# The reciprocal-field law from a critical hole fluence

If an oxide fails once a fixed charge of holes has crossed it, its lifetime is set by two probabilities: that an electron enters the oxide, and that an electron which has entered creates a hole. This section obtains both probabilities, and the fixed hole charge itself, from three two-state systems. An electron is bound or has escaped; an escaped electron is in free flight or has been scattered; a site in the oxide is intact or damaged. The model gives a pure exponential in the reciprocal field, which is then compared with the general law containing power-law prefactors.

## Conventions and premises

The oxide is a uniform slab with the cathode at $x=0$ and the anode at $x=d$. The field has magnitude $F=V_{\mathrm{ox}}/d$, where $V_{\mathrm{ox}}$ is the voltage across the oxide. The elementary charge is $q>0$. The injected electron current density $J$ and the hole current density $J_p$ are magnitudes, and their ratio

$$\alpha=\frac{J_p}{J}$$

is the hole yield per injected electron. Fluences are quoted as charge per unit area. The time to breakdown is $t_{\mathrm{BD}}$, and the charge to breakdown $Q_{\mathrm{BD}}$ is the electron charge injected per unit area up to that time.

Two premises apply throughout. Space charge in the oxide is left out, so that the field is uniform. Carrier transit times are set to zero, so that both currents follow the instantaneous field.

## The electron: bound or escaped

The cathode has one emitting level, kept filled with a fixed sheet density $n_s$ of electrons. Any further charge that the cathode needs to terminate the field takes no part in tunnelling. The level lies an energy $\phi$ below the conduction-band edge of the oxide at $x=0$. Measured from the level, the barrier is $\phi-qFx$, and it ends at

$$x_t=\frac{\phi}{qF}.$$

We take the escape rate to be a fixed attempt frequency $\nu$ times the WKB transmission factor for a parabolic band of mass $m$. For $x_t<d$ the barrier is triangular, and the WKB exponent is

$$\frac{2}{\hbar}\int_0^{x_t}\sqrt{2m(\phi-qFx)}\,dx=\frac{B}{F},\qquad B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar q}. \tag{1}$$

The injected current density is therefore

$$J=J_0\,e^{-B/F},\qquad J_0=qn_s\nu. \tag{2}$$

Because $n_s$ and $\nu$ are fixed, $J_0$ does not depend on the field.

## The flight: free or scattered

The electron emerges at $x_t$ with zero kinetic energy. After a further distance $y$ without a collision it has gained the energy $qFy$. Collisions occur with a constant probability $1/\lambda$ per unit length, so the probability $P$ of still being in free flight obeys

$$\frac{dP}{dy}=-\frac{P}{\lambda},\qquad P(y)=e^{-y/\lambda}.$$

Each electron is given one attempt. If it is scattered, it drifts to the anode without creating a hole. If it reaches a threshold energy $E_{\mathrm{th}}$ unscattered, it creates an electron–hole pair there with a fixed probability $\eta$. Neither it nor the secondary electron creates a further pair. The flight needed to reach threshold has the length $\ell=E_{\mathrm{th}}/(qF)$, and the yield is $\eta P(\ell)$:

$$\alpha=\eta\,e^{-H/F},\qquad H=\frac{E_{\mathrm{th}}}{q\lambda}. \tag{3}$$

The tunnelling path and the flight must both fit inside the oxide. The condition $x_t+\ell<d$ reads

$$F>F_{\min}=\frac{\phi+E_{\mathrm{th}}}{qd}, \tag{4}$$

and it includes the condition $x_t<d$ used in Eq. (1). Below $F_{\min}$ the electron reaches the anode before it reaches threshold, and the model produces no holes.

The exponents in Eqs. (2) and (3) have a common structure. Equation (1) can be written as $B/F=x_t/\lambda_t$, with the field-independent length $\lambda_t=3\hbar/(4\sqrt{2m\phi})$, just as $H/F=\ell/\lambda$. In each step a probability decays exponentially over the distance in which the field supplies a fixed energy, and that distance is proportional to $1/F$.

## The site: intact or damaged

The holes drift to the cathode, and each of them crosses a sheet of identical sites next to it. A passing hole converts an intact site into a damaged one with a cross-section $\sigma$ that is independent of the field. Damaged sites are neutral, do not alter the injection and do not recover. Breakdown is defined as the moment at which the damaged fraction $f$ reaches a fixed value $f_c<1$.

The hole flux is $J_p/q$, so

$$\frac{df}{dt}=k\,(1-f),\qquad k=\frac{\sigma J_p}{q},\qquad f(0)=0. \tag{5}$$

Introduce the accumulated hole fluence $Q_h(t)=\int_0^t J_p\,dt'$. Equation (5) becomes $df/dQ_h=(\sigma/q)(1-f)$, in which neither the time nor the field appears. Its solution is

$$f=1-e^{-\sigma Q_h/q}.$$

Setting $f=f_c$ gives the hole fluence at breakdown,

$$Q_p=\frac{q}{\sigma}\ln\frac{1}{1-f_c}. \tag{6}$$

This critical fluence is the same for any history of the stress. It follows from a damage rate that is proportional to the hole flux, combined with a fixed failure threshold.

## Solution in closed form

At constant field the currents are constant, and breakdown occurs when $\alpha Jt_{\mathrm{BD}}=Q_p$. Since $Q_{\mathrm{BD}}=Jt_{\mathrm{BD}}$, Eqs. (2) and (3) give

$$Q_{\mathrm{BD}}=\frac{Q_p}{\alpha}=\frac{Q_p}{\eta}\,e^{H/F} \tag{7}$$

and

$$t_{\mathrm{BD}}=t_0\,e^{(B+H)/F},\qquad t_0=\frac{Q_p}{\eta J_0}. \tag{8}$$

Equation (8) is the reciprocal-field law. For $F>F_{\min}$, the graphs of $\ln Q_{\mathrm{BD}}$ and $\ln t_{\mathrm{BD}}$ against $1/F$ are straight lines, with slopes $H$ and $B+H$. The injection constant $B$ is absent from Eq. (7) because the number of electrons needed does not depend on how fast they are supplied. It enters Eq. (8) because the hole current is the product of the supply and the yield, so that their exponents add.

Two other forms of stress follow at once. At constant injected current, Eq. (2) fixes the field through $1/F=B^{-1}\ln(J_0/J)$. Eliminating $F$ turns the exponentials into powers:

$$Q_{\mathrm{BD}}=\frac{Q_p}{\eta}\left(\frac{J_0}{J}\right)^{H/B},\qquad t_{\mathrm{BD}}=t_0\left(\frac{J_0}{J}\right)^{1+H/B}. \tag{9}$$

For a field that varies in time while staying above $F_{\min}$, the hole current at each instant is $Q_p/t_{\mathrm{BD}}(F)$, with $t_{\mathrm{BD}}(F)$ given by Eq. (8). Failure then occurs at the time $t^*$ for which

$$\int_0^{t^*}\frac{dt}{t_{\mathrm{BD}}\big(F(t)\big)}=1. \tag{10}$$

An oxide that has spent half of its lifetime at one field thus has half of its lifetime left at another.

## A nitrided oxide of thickness 15 nm

Consider a model nitrided oxide with $d$ = 15 nm, whose composition enters through the parameters. We assume a barrier $\phi$ = 3.0 eV, a mass $m$ of 0.5 free-electron masses, a sheet density $n_s$ = 10¹³ cm⁻², an attempt frequency $\nu$ = 10¹⁴ s⁻¹ and a threshold $E_{\mathrm{th}}$ = 9 eV. For the sites we assume $\sigma$ = 10⁻¹⁹ cm² and $f_c$ = 0.05. All results below belong to this model.

The two remaining parameters, $\lambda$ and $\eta$, are fixed by a measurement of the hole-to-electron current ratio at two fields. As illustrative readings, made up for this example, take $\alpha_1$ = 4.0 × 10⁻⁴ at $F_1$ = 10 MV/cm and $\alpha_2$ = 1.4 × 10⁻³ at $F_2$ = 12 MV/cm. Inverting Eq. (3) gives

$$H=\frac{F_1F_2}{F_2-F_1}\ln\frac{\alpha_2}{\alpha_1},\qquad \eta=\alpha_1e^{H/F_1}. \tag{11}$$

The readings yield $H$ = 75.2 MV/cm and $\eta$ = 0.735, which is less than one, as a probability must be. The corresponding mean free path is $\lambda$ = 1.20 nm.

From Eqs. (1) and (2), $B$ = 251 MV/cm, $\lambda_t$ = 0.120 nm and $J_0$ = 1.60 × 10⁸ A/cm². Equation (6) gives $Q_p$ = 0.0822 C/cm². The constants of the lifetime law are then $B+H$ = 326 MV/cm and $t_0$ = 6.98 × 10⁻¹⁰ s, and the law holds above $F_{\min}$ = 8 MV/cm. The table lists four fields in that range.

| $F$ (MV/cm) | $x_t+\ell$ (nm) | $J$ (A/cm²) | $\alpha$ | $Q_{\mathrm{BD}}$ (C/cm²) | $t_{\mathrm{BD}}$ (s) |
|---|---|---|---|---|---|
| 9 | 13.3 | 1.24 × 10⁻⁴ | 1.74 × 10⁻⁴ | 474 | 3.82 × 10⁶ |
| 10 | 12 | 0.00202 | 4.00 × 10⁻⁴ | 205 | 1.02 × 10⁵ |
| 11 | 10.9 | 0.0198 | 7.92 × 10⁻⁴ | 104 | 5250 |
| 12 | 10 | 0.132 | 0.00140 | 58.7 | 444 |

The product $\alpha Q_{\mathrm{BD}}$ equals $Q_p$ in each row. From the highest field to the lowest, the charge to breakdown rises by a factor of 8.07 and the current falls by a factor of 1070. The lifetime rises by the product of the two, 8600. Injection supplies the larger share of the change in $\ln t_{\mathrm{BD}}$, namely $B/(B+H)$ = 77.0 %.

The ratios of $t_{\mathrm{BD}}$, $1/J$ and $Q_{\mathrm{BD}}$ to their values at $F_2$ = 12 MV/cm are plotted on a logarithmic scale against $1/F$, for fields from $F_2$ down to $F_{\min}$ = 8 MV/cm. All three are straight lines: the natural logarithm of the charge rises with the slope $H$ = 75.2 MV/cm, and that of the inverse current with the steeper slope $B$ = 251 MV/cm. The lifetime is the product of these two quantities, so its slope is the sum, $B+H$ = 326 MV/cm.

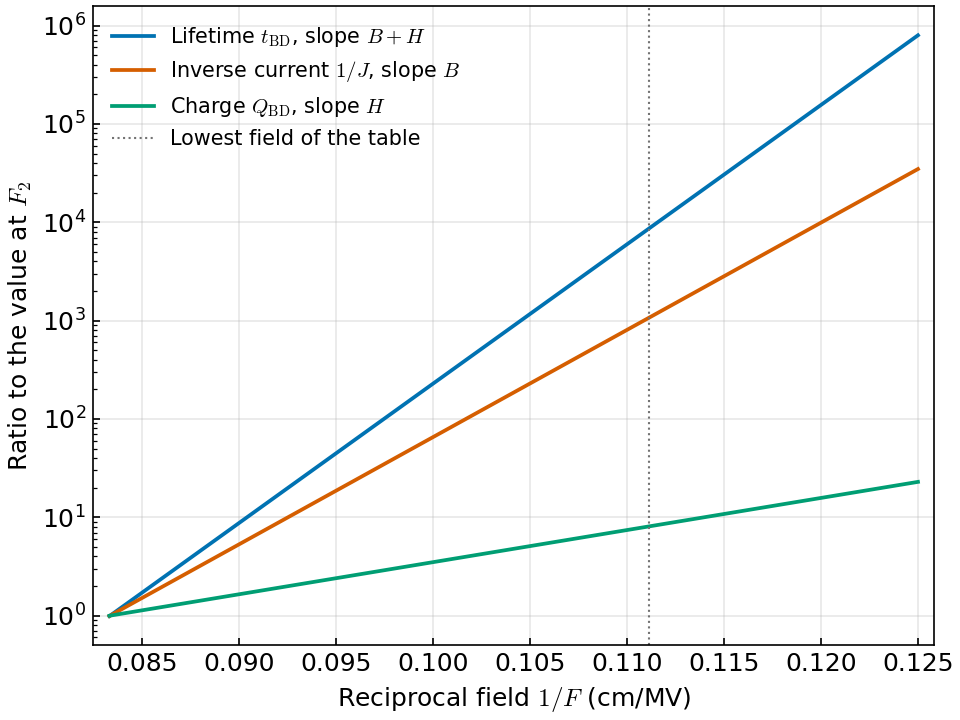

Under constant-current stress the exponent in Eq. (9) is $H/B$ = 0.299. Doubling the current multiplies the charge to breakdown by 0.813 and the lifetime by 0.406.

## Comparison with the general statement

The general statement takes a fixed $Q_p$ as a premise and leaves the mechanisms of injection and hole generation open. It requires a current and a yield of the form

$$J=J_0\left(\frac{F}{F_1}\right)^{a}e^{-B/F},\qquad \alpha=\eta\left(\frac{F}{F_1}\right)^{b}e^{-H/F},$$

with constant exponents $a$ and $b$. Here $F_1$ serves as the reference field. The condition $\alpha Jt_{\mathrm{BD}}=Q_p$ now gives

$$Q_{\mathrm{BD}}=\frac{Q_p}{\eta}\left(\frac{F_1}{F}\right)^{b}e^{H/F},\qquad t_{\mathrm{BD}}=t_0\left(\frac{F_1}{F}\right)^{p}e^{(B+H)/F}, \tag{12}$$

where $p=a+b$. The three two-state systems realise the case $a=b=0$, in which there is no power of the field to neglect. In the general case the local slopes are

$$\frac{d\ln Q_{\mathrm{BD}}}{d(1/F)}=H+bF,\qquad \frac{d\ln t_{\mathrm{BD}}}{d(1/F)}=B+H+pF. \tag{13}$$

Neglecting the prefactors therefore means requiring $|b|F\ll H$ for the charge and $|p|F\ll B+H$ for the time.

As an example, take the quadratic prefactor of the Fowler–Nordheim law, $a=2$, and keep $b=0$. The two readings and the charge to breakdown are unchanged, and the lifetime agrees with that of the model at $F_1$. Across the fields of the table the prefactor contributes a factor of 1.78 to the change in lifetime, against 8600 from the exponential.

Suppose that the lifetimes of Eq. (12) at $F_1$ and $F_2$ are fitted with a pure exponential in $1/F$. The fitted slope is

$$G_{\mathrm{fit}}=B+H+p\,\frac{F_1F_2}{F_2-F_1}\ln\frac{F_2}{F_1}. \tag{14}$$

For $p=2$ it is 348 MV/cm, which exceeds $B+H$ by 6.7 %. With $u=1/F$, the second derivative of $\ln t_{\mathrm{BD}}$ with respect to $u$ is $-p/u^2$. For $p>0$ the curve is concave, so the fitted line lies above it outside the fitted interval. Extrapolation to a lower field $F_0$ overestimates the lifetime by the factor

$$\frac{t_{\mathrm{fit}}}{t_{\mathrm{BD}}}=\left[\frac{F_0}{F_1}\left(\frac{F_2}{F_1}\right)^{w}\right]^{p},\qquad w=\frac{1/F_0-1/F_1}{1/F_1-1/F_2}. \tag{15}$$

This factor does not contain $B$ or $H$. At $F_0$ = 9 MV/cm it equals 1.033.

## The role of irreversible damage

The model also shows which premise keeps the fluence fixed. Let a damaged site recover with a time constant $\tau$, so that Eq. (5) is replaced by

$$\frac{df}{dt}=k\,(1-f)-\frac{f}{\tau}.$$

At constant field, $k=k_0e^{-(B+H)/F}$ with $k_0=\sigma\eta n_s\nu$. Writing $\rho=1/(k\tau)$, the solution with $f(0)=0$ is

$$f(t)=\frac{1-e^{-(1+\rho)kt}}{1+\rho}.$$

The hole fluence delivered in a time $t$ is $(q/\sigma)kt$. Provided that $f_c(1+\rho)<1$, the threshold is reached at the fluence

$$Q_p'=-\frac{q}{\sigma}\,\frac{\ln\left[1-f_c(1+\rho)\right]}{1+\rho}=\frac{q}{\sigma}\sum_{j=1}^{\infty}\frac{f_c^{\,j}(1+\rho)^{j-1}}{j}. \tag{16}$$

For $\rho=0$ this is Eq. (6). Each term after the first grows with $\rho$, and $\rho$ grows as the field falls, so the fluence at breakdown now increases towards low fields. It diverges when the saturation value $1/(1+\rho)$ equals $f_c$, which occurs at

$$F_c=\frac{B+H}{\ln\left[k_0\tau(1-f_c)/f_c\right]}. \tag{17}$$

With an assumed $\tau$ = 10⁷ s, the ratio $Q_p'/Q_p$ is 1.005 at 10 MV/cm and 1.27 at 9 MV/cm. The currents are unchanged, so the lifetimes in the table are multiplied by the same factors. The divergence lies at $F_c$ = 8.77 MV/cm, above $F_{\min}$. Between these two fields holes still flow, but recovery holds the damaged fraction below $f_c$ and the model oxide does not break down. Equations (7) and (8) are regained for $F>F_{\min}$ in the limit $\tau\to\infty$, in which the damage is a function of the accumulated hole fluence.